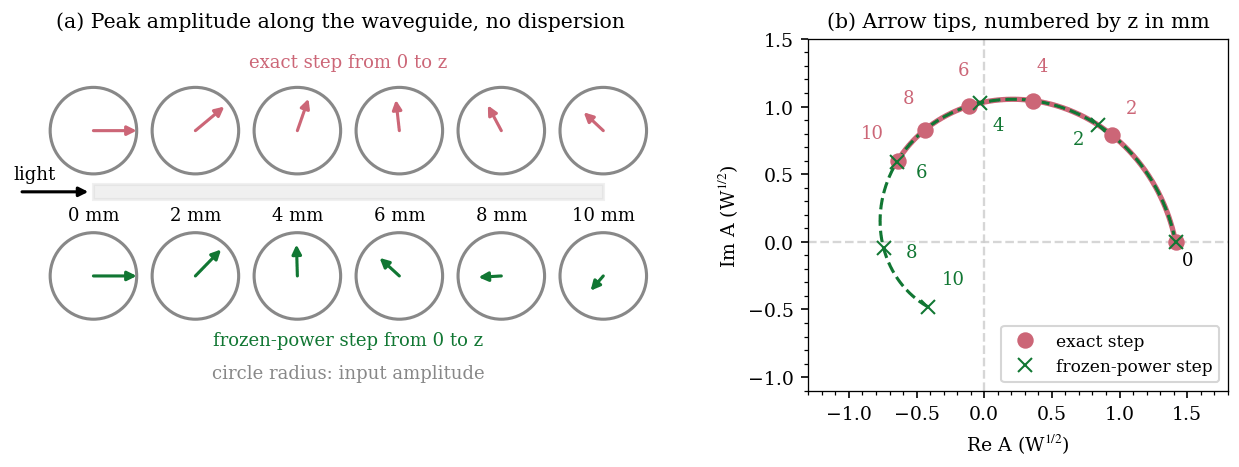

**Figure 1.** Complex amplitude $A$ of the pulse peak in a model waveguide with Kerr phase and two-photon absorption, without dispersion or free carriers. Input power $P_0=2$ W; Kerr coefficient $\gamma=200$ and absorption coefficient $\kappa=80$ W$^{-1}$ m$^{-1}$. (a) Arrow length gives $|A|$, arrow direction its phase. Every arrow results from one step starting at the input. The exact step lets the power fall on the way; the frozen-power step keeps the rates of absorption and phase rotation at their input values. (b) The same arrow tips in the complex plane, with $|A|^2$ equal to the power.

We follow the peak of the pulse through 10 mm of waveguide. Its amplitude enters along the real axis, then turns and shrinks (Fig. 1a). In Fig. 1b the crosses of the frozen-power step advance by equal angles about the origin, whereas the exact dots crowd together as absorption weakens the light that drives the rotation. Yet both sets lie on one curve. At power $P$, the phase grows at the rate $\gamma P$ and $\ln|A|$ falls at the rate $\kappa P/2$. The power cancels from their ratio, so either step must follow the logarithmic spiral $|A|=\sqrt{P_0}\,e^{-\kappa\phi/2\gamma}$, where $\phi$ is the accumulated phase. The spiral's shape therefore yields a material ratio without any knowledge of distance. Where it crosses the vertical dashed line, $\phi=\pi/2$; the height of this crossing, divided by the input amplitude of 1.41 W$^{1/2}$, equals $e^{-\pi\kappa/4\gamma}$ and gives $\kappa/\gamma\approx0.4$.

The error of the frozen-power step is thus purely one of position along the spiral. The exact dot for 10 mm is covered by a cross, and the number beside that cross is the distance at which the frozen-power step has already reached the final state. Equating the two phases gives this distance for any length $z$:

$$z_{\rm eff}=\frac{\ln(1+\kappa P_0z)}{\kappa P_0}.$$

For $z=10$ mm it reproduces the number at the cross to within 1%. Carried on to the full 10 mm, the frozen-power step overshoots into the next quadrant, with a phase of 4.0 rad instead of 2.4 rad. A plot of power against phase would not reveal the fault, since every point on it would be a correct state assigned to the wrong distance. Nor can one shortened step repair a whole pulse: $z_{\rm eff}$ depends on the local input power, and in the weak wings it approaches $z$ itself. Many short steps, each restarted with the updated power, do converge to the exact result.